\section*{How much of a tapered via liner carries the leakage?}

My through-silicon via has a silicon nitride liner that thins from 200 nm at the mouth to 80 nm at the floor, over a depth of 30 $\mu$m. I describe its leakage by the local law $J=J_0\exp(gV/t)$, where $t$ is the liner thickness at the height considered and $V$ is the voltage across the liner. Can I put the mean thickness into this law and multiply by the wall area? If not, what is the sidewall current, and how far above the floor does it flow? For numbers, take a hole diameter of 5 $\mu$m, a voltage of 20 V, and the assumed model parameters $g=$ 80 nm/V and $J_0=$ 1 fA/cm$^2$.

\section*{Answer}

The mean thickness gives too small a current. Let $t_b$ be the thickness at the floor, $m$ the increase of thickness per unit height, $d$ the hole diameter and $L$ the depth. When the leakage is concentrated near the floor, the sidewall current is
\begin{equation}
I\simeq I_0=\pi d\,\ell\,J_0\,e^{gV/t_b},
\qquad
\ell=\frac{t_b^2}{gVm}.
\end{equation}
This is the current density at the thinnest point, multiplied by the area of a ring of height $\ell$. The derivation below also gives bounds on the error and the conditions under which it is small.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The wall of the hole is a straight cylinder of diameter $d$. Height $z$ is measured upwards from the floor, so $0\le z\le L$. The current density $J$ is the current per unit area of this wall, and it flows normal to the wall.
\item The thickness is linear in height,
\begin{equation}
t(z)=t_b+mz,\qquad m=\frac{t_t-t_b}{L}>0,
\end{equation}
where $t_t$ is the thickness at the mouth.
\item The full voltage drops across the liner at every height. $V>0$ denotes its magnitude, and the field is taken as $V/t$, as between parallel plates.
\item The leakage depends on the local field through $J=J_0\exp(gV/t)$, with the same $J_0>0$ and $g>0$ at all heights. Here $J_0$ is a current density and $g$ is a length per volt, so $gV$ is a length.
\end{enumerate}

Current through the floor itself is a separate contribution and is not part of $I$.

\subsection*{Step 1: add up the rings}

A ring of wall between $z$ and $z+dz$ has area $\pi d\,dz$. The sidewall current is therefore
\begin{equation}
I=\pi d J_0\int_0^L \exp\!\left(\frac{gV}{t_b+mz}\right)dz .
\end{equation}
The integrand is largest at $z=0$, where the liner is thinnest. What matters is how quickly it falls from there.

\subsection*{Step 2: measure height by the loss in the exponent}

Define $w(z)$ as the amount by which the exponent at height $z$ lies below its value at the floor:
\begin{equation}
w(z)=\frac{gV}{t_b}-\frac{gV}{t_b+mz}
=\frac{gVm\,z}{t_b(t_b+mz)} .
\end{equation}
Introduce the dimensionless number
\begin{equation}
\varepsilon=\frac{t_b}{gV}
\end{equation}
together with the length $\ell$ defined above. Since $\varepsilon/\ell=m/t_b$, division of numerator and denominator by $t_b^2$ gives
\begin{equation}
w(z)=\frac{z/\ell}{1+\varepsilon z/\ell},
\qquad
J(z)=J_0e^{1/\varepsilon}e^{-w(z)} .
\end{equation}
For $\varepsilon z/\ell\ll1$ this becomes $w\simeq z/\ell$. The current density then decays exponentially with height, and $\ell$ is its decay length.

\subsection*{Step 3: change the integration variable}

The function $w(z)$ increases with $z$, so it can replace $z$ as the variable. Solving for $z$ and differentiating,
\begin{equation}
z=\frac{\ell w}{1-\varepsilon w},
\qquad
\frac{dz}{dw}=\frac{\ell}{(1-\varepsilon w)^2}.
\end{equation}
The denominator does not vanish, because the definition of $w$ gives $1-\varepsilon w=t_b/t>0$. The current becomes
\begin{equation}
I=I_0\,S,
\qquad
S=\int_0^W\frac{e^{-w}}{(1-\varepsilon w)^2}\,dw,
\end{equation}
where $W=w(L)$. No approximation has been made beyond the premises. The whole question is now how close $S$ is to 1.

The upper limit has two useful forms. With the thickness ratio $r=t_t/t_b>1$, the relation $1-\varepsilon W=1/r$ gives the first, and the reciprocal of $w(L)$ gives the second:
\begin{equation}
W=\frac{1}{\varepsilon}\left(1-\frac1r\right),
\qquad
\frac1W=\varepsilon+\frac{\ell}{L}.
\end{equation}
The second form shows that $W$ is large precisely when both $\varepsilon$ and $\ell/L$ are small.

\subsection*{Step 4: bound the factor $S$ from both sides}

\textbf{Lower bound.} On the integration range $(1-\varepsilon w)^{-2}\ge1$. Hence
\begin{equation}
S\ge\int_0^W e^{-w}\,dw=1-e^{-W}.
\end{equation}

\textbf{Upper bound.} Write $(1-\varepsilon w)^{-2}=e^{\phi(w)}$ with $\phi(w)=-2\ln(1-\varepsilon w)$. Its second derivative, $2\varepsilon^2/(1-\varepsilon w)^2$, is positive, so $\phi$ is convex and lies on or below the chord joining its end points. These are $\phi(0)=0$ and $\phi(W)=2\ln r$. Therefore
\begin{equation}
\phi(w)\le\kappa w,\qquad \kappa=\frac{2\ln r}{W}.
\end{equation}
If $\kappa<1$, it follows that
\begin{equation}
S\le\int_0^W e^{-(1-\kappa)w}\,dw<\frac1{1-\kappa}.
\end{equation}

Together,
\begin{equation}
1-e^{-W}\le \frac{I}{I_0}<\frac{1}{1-\kappa}.
\end{equation}
Both bounds tend to 1 when $W\to\infty$ and $\kappa\to0$. This proves the result stated at the top.

\subsection*{Step 5: read off the conditions}

The formula $I\simeq I_0$ thus follows from three conditions:
\begin{equation}
\frac{t_b}{gV}\ll1,\qquad
\ell\ll L,\qquad
2\ln\frac{t_t}{t_b}\ll W .
\end{equation}
The first two make $W$ large. The third controls the upper part of the wall, where the liner is thick but the area may be large.

A limiting case shows why the third condition is needed. Hold $t_b$, $gV$ and $m$ fixed and let $L$ grow without bound. Since $J\ge J_0$ everywhere, $I\ge\pi dLJ_0$ also grows without bound, whereas $I_0$ stays fixed. The ratio $\ell/L$ tends to zero in this limit, so a small $\ell/L$ cannot by itself guarantee the formula, however small the fixed value of $\varepsilon$.

For a fixed thickness ratio $r$ the conditions merge. Then $W=(1-1/r)/\varepsilon$ grows as $\varepsilon$ falls, $\kappa$ is proportional to $\varepsilon$, and $\varepsilon\to0$ suffices.

\subsection*{Step 6: the first correction}

Integrate $S$ by parts, integrating $e^{-w}$ and differentiating the other factor. At the upper limit $(1-\varepsilon W)^{-1}=r$, so
\begin{equation}
S=1-r^2e^{-W}+2\varepsilon\int_0^W\frac{e^{-w}}{(1-\varepsilon w)^3}\,dw .
\end{equation}
A second integration by parts gives
\begin{equation}
S=1+2\varepsilon-(r^2+2\varepsilon r^3)e^{-W}
+6\varepsilon^2\int_0^W\frac{e^{-w}}{(1-\varepsilon w)^4}\,dw .
\end{equation}
The last integral lies between 0 and $r^4$, because $(1-\varepsilon w)^{-4}\le r^4$ on the range. At fixed $r$, the term with $e^{-W}$ vanishes faster than any power of $\varepsilon$. Consequently
\begin{equation}
I=I_0\left[1+\frac{2t_b}{gV}+O(\varepsilon^2)\right]
\qquad(\varepsilon\to0,\ r\ \text{fixed}).
\end{equation}
The correction is positive because the liner thickens linearly: $w(z)$ lies below $z/\ell$, so the current density falls more slowly than $e^{-z/\ell}$.

\subsection*{Step 7: where the current flows}

The fraction of the sidewall current that flows below height $z$ is
\begin{equation}
f(z)=\frac1S\int_0^{w(z)}\frac{e^{-s}}{(1-\varepsilon s)^2}\,ds .
\end{equation}
Keep $x=z/\ell$ and $r$ fixed and let $\varepsilon\to0$. Then $w(z)\to x$, the integrand tends uniformly to $e^{-s}$ on this bounded range, and $S\to1$. The result is
\begin{equation}
f(z)\to1-e^{-z/\ell}.
\end{equation}
In this limit a fraction $1-1/e$ of the current flows below $z=\ell$, and nine tenths flow below $z=\ell\ln10$.

\subsection*{Step 8: why the mean thickness fails}

The mean thickness is $\bar t=(t_b+t_t)/2$. Using it for the whole wall would give
\begin{equation}
I_{\rm mean}=\pi dLJ_0\,e^{gV/\bar t}.
\end{equation}
As a function of $t>0$, $e^{gV/t}$ has the second derivative
\begin{equation}
\left(\frac{g^2V^2}{t^4}+\frac{2gV}{t^3}\right)e^{gV/t}>0 ,
\end{equation}
so it is strictly convex. Jensen's inequality then gives $I>I_{\rm mean}$ for every liner with $m>0$. Dividing the two formulas shows the size of the discrepancy at leading order:
\begin{equation}
\frac{I_0}{I_{\rm mean}}=\frac{\ell}{L}
\exp\!\left[\frac{1}{\varepsilon}\,\frac{r-1}{r+1}\right].
\end{equation}
The mean-thickness estimate spreads the current over too much wall, which is the factor $\ell/L$. It also takes too small an exponent, and at fixed $r$ this second error wins as $\varepsilon\to0$.

The voltage dependence changes as well. Since $\ell$ is proportional to $1/V$,
\begin{equation}
\frac{d\ln I_0}{dV}=\frac{g}{t_b}-\frac1V .
\end{equation}
Within the leading formula, a plot of $\ln(IV)$ against $V$ is therefore a straight line of slope $g/t_b$. The floor thickness sets this slope, and the mean thickness does not enter.

\subsection*{Step 9: a closed form for checking}

Changing the variable in the first integral from $z$ to $t$ gives $dz=dt/m$. With the exponential integral $\mathrm{Ei}$, whose derivative is $e^u/u$, an antiderivative of $e^{gV/t}$ is
\begin{equation}
F(t)=t\,e^{gV/t}-gV\,\mathrm{Ei}\!\left(\frac{gV}{t}\right).
\end{equation}
Indeed, differentiating the first term gives $e^{gV/t}-(gV/t)e^{gV/t}$, and the second term contributes $+(gV/t)e^{gV/t}$. Hence
\begin{equation}
I=\frac{\pi dJ_0}{m}\left[F(t_t)-F(t_b)\right],
\end{equation}
which gives the full current of the model without the leading-order approximation.

\subsection*{Numerical illustration}

Now insert the numbers from the question. Because $g$ and $J_0$ are assumed, the currents and lengths belong to this model liner and are not measured properties of silicon nitride.

The thickness rises by 4.0 nm per micrometre of height, and $gV=$ 1600 nm. The control parameters are
\begin{equation}
\varepsilon=0.050,\qquad r=2.5,\qquad W=12.0,\qquad \kappa=0.153.
\end{equation}
The decay length is
\begin{equation}
\ell=\frac{t_b^2}{gVm}=1.00\ \mu\mathrm{m},
\end{equation}
which is a fraction 0.0333 of the depth. The leading formula gives
\begin{equation}
I_0=\pi d\,\ell\,J_0e^{gV/t_b}=76.2\ \mathrm{fA}.
\end{equation}

The bounds of Step 4 place $I/I_0$ between 0.999994 and 1.180. The closed form gives $I=$ 85.3 fA, so the ratio is 1.119. The first correction, $1+2\varepsilon=$ 1.10, accounts for most of the difference from 1.

For the location of the leakage, the integral for $f(z)$ puts 57.2 per cent of the sidewall current below $z=\ell$. Nine tenths of it flow below 2.99 $\mu$m, compared with the limiting estimate $\ell\ln10=$ 2.30 $\mu$m. The mean thickness of 140 nm would have given 0.433 fA, too small by a factor of 197.

The leakage is crowded into the lowest part of the wall, and the full model reaches nine tenths of the current somewhat higher up than the limiting exponential does, whereas a uniform liner of mean thickness would spread the current evenly over the whole depth. The curves give the fraction of the sidewall current that flows below height $z$, for the lowest 10 $\mu$m of the via, with $V=$ 20 V, $g=$ 80 nm/V, $t_b=$ 80 nm, $t_t=$ 200 nm and $L=$ 30 $\mu$m held fixed.

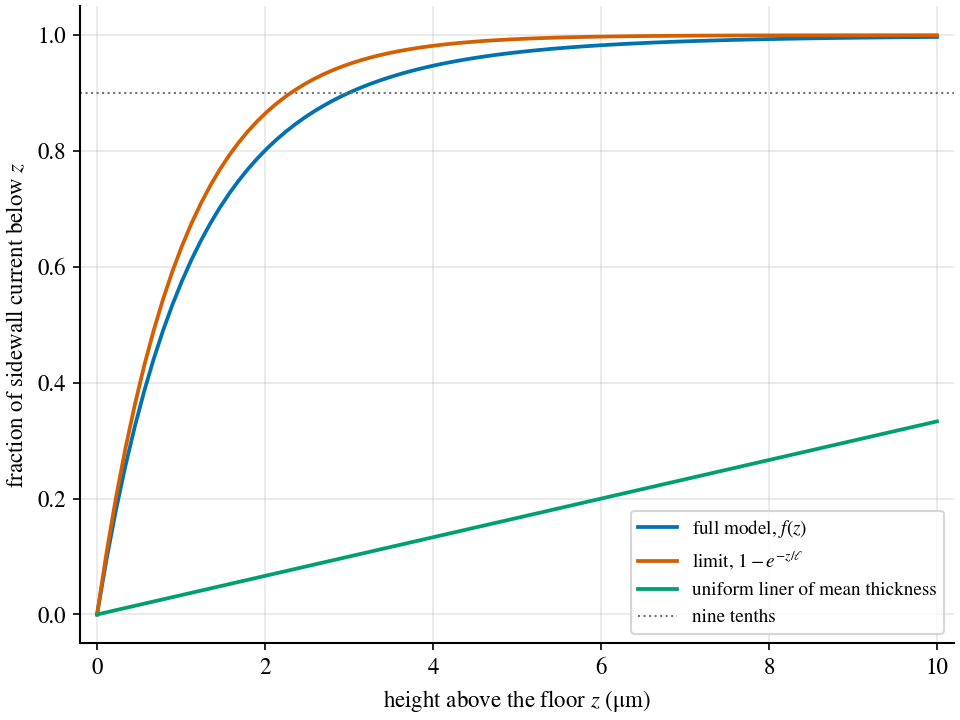

